Lag of GeH₂ behind its steady-state value during a GeH₄ pulse

During a GeH₄ pulse, the short-lived intermediate GeH₂ is formed at a rate that changes with time. The steady-state approximation sets formation equal to loss at each instant. The derivation below finds the leading error of this step, its sign and a bound on what remains.

1. Premises and conventions

The gas volume is well mixed. Its temperature, total pressure and H₂ concentration are constant. Concentrations are numbers of molecules per volume, and a prime denotes a derivative with respect to the argument of the function.

GeH₂ forms by

GeH₄ → GeH₂ + H₂

with a constant first-order rate coefficient k₁. The GeH₄ concentration G(t) is prescribed, so whatever consumes GeH₄ or forms it again is already contained in G(t). The formation rate of GeH₂ is

P(t) = k₁ G(t).

GeH₂ is lost in three ways: by reaction with H₂, by reaction at surfaces, and by outflow. Each loss is taken as first order in the GeH₂ concentration c, with constant coefficients k_H, k_s and k_f. The incoming gas carries no GeH₂. Reactions of GeH₂ with GeH₄ or with itself are left out of the model. The total loss frequency and the lifetime are

q = k_H + k_s + k_f,  τ = 1/q.

The balance for GeH₂ is therefore

dc/dt = P(t) − q c,  c(0) = c₀.  (1)

The function P is twice continuously differentiable for t ≥ 0, with one-sided derivatives at t = 0. The steady-state approximation drops dc/dt and gives

c_ss(t) = P(t)/q.  (2)

Its relative error is defined here as

δ(t) = (c_ss − c)/c_ss,  for P(t) > 0.  (3)

A positive δ means that the approximation overestimates GeH₂.

2. Solution of the balance

Multiply equation (1) by exp(qt). Since q is constant, the terms with c combine into one derivative:

d/dt [c exp(qt)] = P(t) exp(qt).

Integrate from 0 to t and multiply by exp(−qt):

c(t) = c₀ exp(−qt) + ∫₀ᵗ exp(−q(t−s)) P(s) ds.  (4)

The integral is a memory of past formation. A molecule formed at time s contributes with the weight exp(−q(t−s)), which falls by a factor e for each lifetime that has passed.

3. Separating the slow part from the transient

The derivative of exp(−q(t−s)) with respect to s is q exp(−q(t−s)). Integration by parts thus gives

∫₀ᵗ exp(−q(t−s)) P(s) ds = P(t)/q − P(0) exp(−qt)/q − (1/q) ∫₀ᵗ exp(−q(t−s)) P′(s) ds.

Apply the same step to the last integral:

∫₀ᵗ exp(−q(t−s)) P′(s) ds = P′(t)/q − P′(0) exp(−qt)/q − (1/q) ∫₀ᵗ exp(−q(t−s)) P″(s) ds.

Insert both results into equation (4) and collect the terms with exp(−qt):

c(t) = P(t)/q − P′(t)/q² + B exp(−qt) + R(t),  (5)

B = c₀ − P(0)/q + P′(0)/q²,

R(t) = (1/q²) ∫₀ᵗ exp(−q(t−s)) P″(s) ds.

No approximation has been made so far. The first term is the steady-state value, the second is its correction, the third is the initial transient, and R is the remainder.

4. Bound on the remainder

Let M₂ be the largest value of |P″| between 0 and t. Taking it out of the integral gives

|R(t)| ≤ (M₂/q²) ∫₀ᵗ exp(−q(t−s)) ds = (M₂/q³) [1 − exp(−qt)] ≤ M₂/q³.  (6)

To compare orders, write the formation rate with a scale P₀ and a slow time T:

P(t) = P₀ p(t/T),  ε = 1/(qT) = τ/T.

The shape p is held fixed, with bounded first and second derivatives, while ε becomes small. Each time derivative brings a factor 1/T. Equation (5) becomes

c = (P₀/q) [p − ε p′ + O(ε²)] + B exp(−qt),  (7)

where p and p′ are taken at t/T. The symbol O(ε²) stands for a term whose size is at most a constant times ε². By inequality (6), this constant can be the largest value of |p″|.

The transient also has to be small. Let c₀ be at most a fixed multiple of P₀/q, so that B is too. The factor exp(−qt) is no larger than ε² when

t ≥ 2τ ln(1/ε).  (8)

This condition defines "after the initial transient" in what follows.

5. The leading relative error

Divide equation (5) by c_ss = P/q and use definition (3):

δ(t) = P′(t)/(q P(t)) − q [B exp(−qt) + R(t)]/P(t).

At a fixed value of t/T with p > 0, and after the transient, the last term is O(ε²). Hence

δ(t) = τ P′(t)/P(t) + O(ε²).  (9)

Define the local time scale of the formation rate as T_P = P/|P′| wherever P′ is not zero. Then

|δ| = τ/T_P + O(ε²).  (10)

The leading relative error is the lifetime of the intermediate divided by the time scale on which its formation rate changes. Because k₁ is constant, P′/P = G′/G. The leading error can therefore be found from the shape of the GeH₄ pulse and the lifetime τ, without knowledge of k₁.

The sign follows from P′. The steady-state value is too high on the rising side and too low on the falling side, provided that the correction exceeds the other terms:

|P′|/q² > M₂/q³ + |B| exp(−qt).  (11)

If the error is referred to c instead of c_ss, it becomes δ/(1 − δ) = δ + O(δ²). The leading term is the same.

The rate at which GeH₂ reacts at surfaces is k_s c per unit gas volume. Since k_s is constant, this rate has the same relative error as c.

6. The error as a delay

For t ≥ τ, Taylor's theorem gives

P(t−τ) = P(t) − τ P′(t) + (τ²/2) P″(ξ),

with ξ between t−τ and t. Divide by q and subtract the result from equation (5). The terms with P and P′ cancel, which leaves

|c(t) − P(t−τ)/q − B exp(−qt)| ≤ M₂/q³ + M₂/(2q³) = 3M₂/(2q³).  (12)

After the initial transient, and to first order in ε, GeH₂ follows the steady-state curve with a delay of one lifetime. A corrected estimate thus needs no new differential equation: evaluate the steady-state formula at the earlier time t−τ.

7. What happens at the top of the pulse

At a smooth maximum of P the leading term in equation (9) vanishes, and the next order is needed. Let P have a continuous third derivative as well. One more integration by parts gives

R(t) = P″(t)/q³ − P″(0) exp(−qt)/q³ − (1/q³) ∫₀ᵗ exp(−q(t−s)) P‴(s) ds.

The last term is at most M₃/q⁴ in size, where M₃ is the largest value of |P‴| between 0 and t. Once the transient factor has fallen to ε³ or less, which requires t ≥ 3τ ln(1/ε),

δ = P′/(qP) − P″/(q²P) + O(ε³).  (13)

At a maximum of P with P″ < 0, the second-order term is positive, so the steady-state value is slightly too high there.

The error passes through zero at another time. At a maximum of c, dc/dt = 0, and equation (1) then gives c = P/q. The true and the steady-state curves cross at the maximum of GeH₂, not at the maximum of its formation rate.

8. Jumps and the integrated amount

Suppose that P jumps at a time t_j. Equation (1) with finite P keeps c continuous. Equation (5) can be restarted with t_j as the new origin and c(t_j) as the new c₀. If the earlier transient has decayed, c(t_j) equals P(before)/q to leading order, and the new transient has the amplitude

B = [P(before) − P(after)]/q + O(ε P₀/q).

Condition (8) must then be met again, with time counted from the jump.

The time integral behaves differently from the momentary value. Integrate equation (1) from 0 to a final time t_e:

c(t_e) − c₀ = ∫₀^{t_e} P dt − q ∫₀^{t_e} c dt.

Solving for the integral of c gives

∫₀^{t_e} c dt = ∫₀^{t_e} (P/q) dt + [c₀ − c(t_e)]/q.  (14)

If GeH₂ is absent at the start and has vanished at the end, the bracket is zero. The overestimate and the underestimate then cancel in the total, and the steady-state formula gives the correct integrated GeH₂ exposure for any value of q in this model.

9. A model GeH₄ pulse

Take a pulse that rises from zero, peaks at t = θ with the concentration G₀, and then decays:

G(t) = G₀ (t/θ) exp(1 − t/θ),  t ≥ 0.

The formation rate is

P(t) = A t exp(−t/θ),  A = e k₁ G₀/θ.

Its derivatives give

P′/P = 1/t − 1/θ,  P″/P = 1/θ² − 2/(tθ).

From equation (9), the leading error is

δ₁(t) = (1/q)(1/t − 1/θ).  (15)

It is positive before the peak, zero at the peak and negative afterwards.

This pulse also allows a complete solution for comparison. Let c₀ = 0, q > 1/θ and r = q − 1/θ. Equation (4) becomes

c = A exp(−qt) ∫₀ᵗ s exp(rs) ds.

Integration by parts gives

∫₀ᵗ s exp(rs) ds = t exp(rt)/r − [exp(rt) − 1]/r².

Since exp(−qt) exp(rt) = exp(−t/θ),

c(t) = A exp(−t/θ) (t/r − 1/r²) + A exp(−qt)/r².  (16)

The remainder bound needs M₂. With x = t/θ,

P″ = −(A/θ)(2 − x) exp(−x).

The function (2 − x) exp(−x) falls from its value at x = 0 to −exp(−3) at x = 3, and then rises towards zero. Its magnitude for x ≥ 0 is therefore largest at x = 0, which gives M₂ = |P″(0)| = (2/θ) A. Here P(0) = 0 and P′(0) = A, so B = A/q². The difference between the full error and its leading term obeys

|δ − δ₁| ≤ (q/P) [M₂/q³ + A exp(−qt)/q²].  (17)

10. Numerical illustration

The gas is ideal, at 700 K, and the GeH₄ partial pressure at the peak is 10 Pa. The model uses these assumed parameters: a peak time θ of 50 ms, a GeH₂ loss frequency q of 1000 s⁻¹, and a formation coefficient k₁ of 0.05 s⁻¹. The results belong to this model.

The ideal-gas law, with k_B the Boltzmann constant and p_G the peak partial pressure, gives

G₀ = p_G/(k_B × temperature) = 1.03 × 10¹⁵ cm⁻³.

The GeH₂ lifetime is τ = 1 ms. With T = θ, the small parameter is ε = 0.0200. Condition (8) then requires t ≥ 7.82 ms.

Consider the rising side at t = 25 ms, which meets this condition. The steady-state formula gives

c_ss = P/q = 4.265 × 10¹⁰ cm⁻³.

The local time scale is T_P = 50 ms, so the leading error is

δ₁ = τ/T_P = 2 %.

The full solution (16) gives

c = 4.174 × 10¹⁰ cm⁻³,  δ = 2.12 %.

The two errors differ by 0.124 percentage points. This lies within the bound (17), which is 0.264 percentage points. The two-term formula (13) gives 2.12 %.

The same formulas at two later times show the change of sign:

• At the peak of GeH₄, t = θ, the leading error is 0. The second-order term gives 0.0400 %, and the full solution gives 0.0416 %.

• On the falling side, at t = 150 ms, the leading error is −1.33 %, and the full solution gives −1.35 %. The steady-state value is now too low.

The delay can be read from the maximum of c. Without its transient term, equation (16) has a maximum where

1/r − (1/θ)(t/r − 1/r²) = 0,  so t = θ + 1/r.

GeH₂ therefore peaks 1.02 ms after GeH₄, compared with the first-order delay τ = 1 ms.

The plot below shows the relative error δ from the full solution (16) and its leading term (15) against time, for θ = 50 ms and loss frequencies q of 1000 s⁻¹ and 200 s⁻¹. The slower loss gives a larger overestimate on the rising side and a larger underestimate late in the pulse. The leading term changes sign at the peak of GeH₄ for both values of q, whereas the full error does so later, at the maximum of GeH₂.

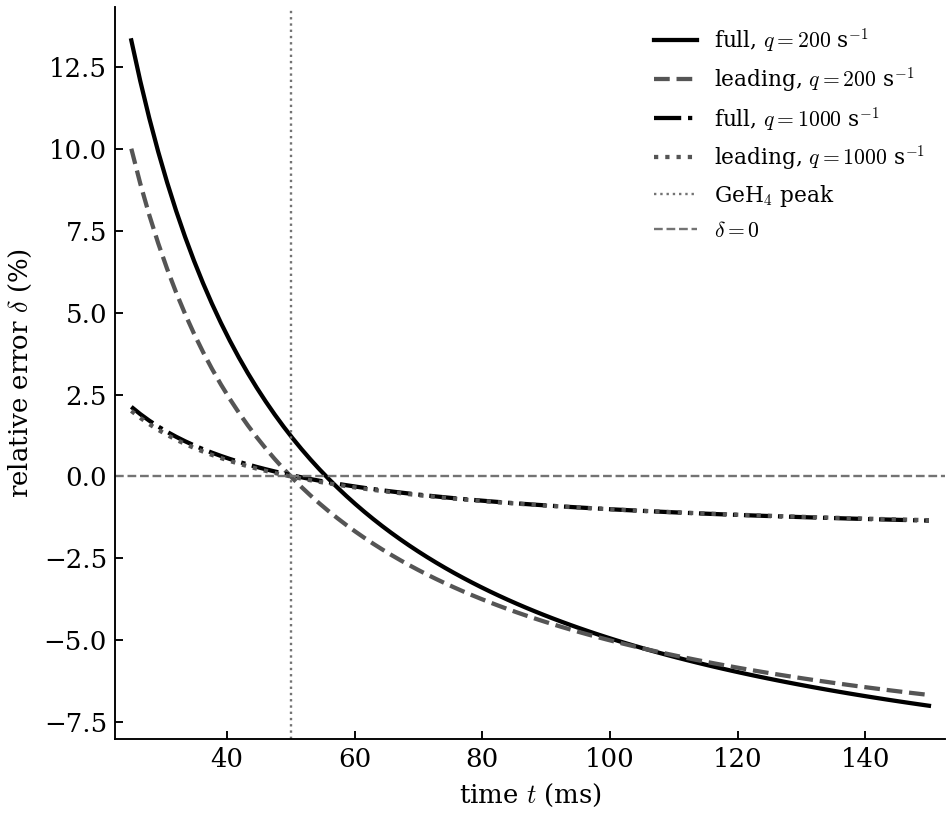

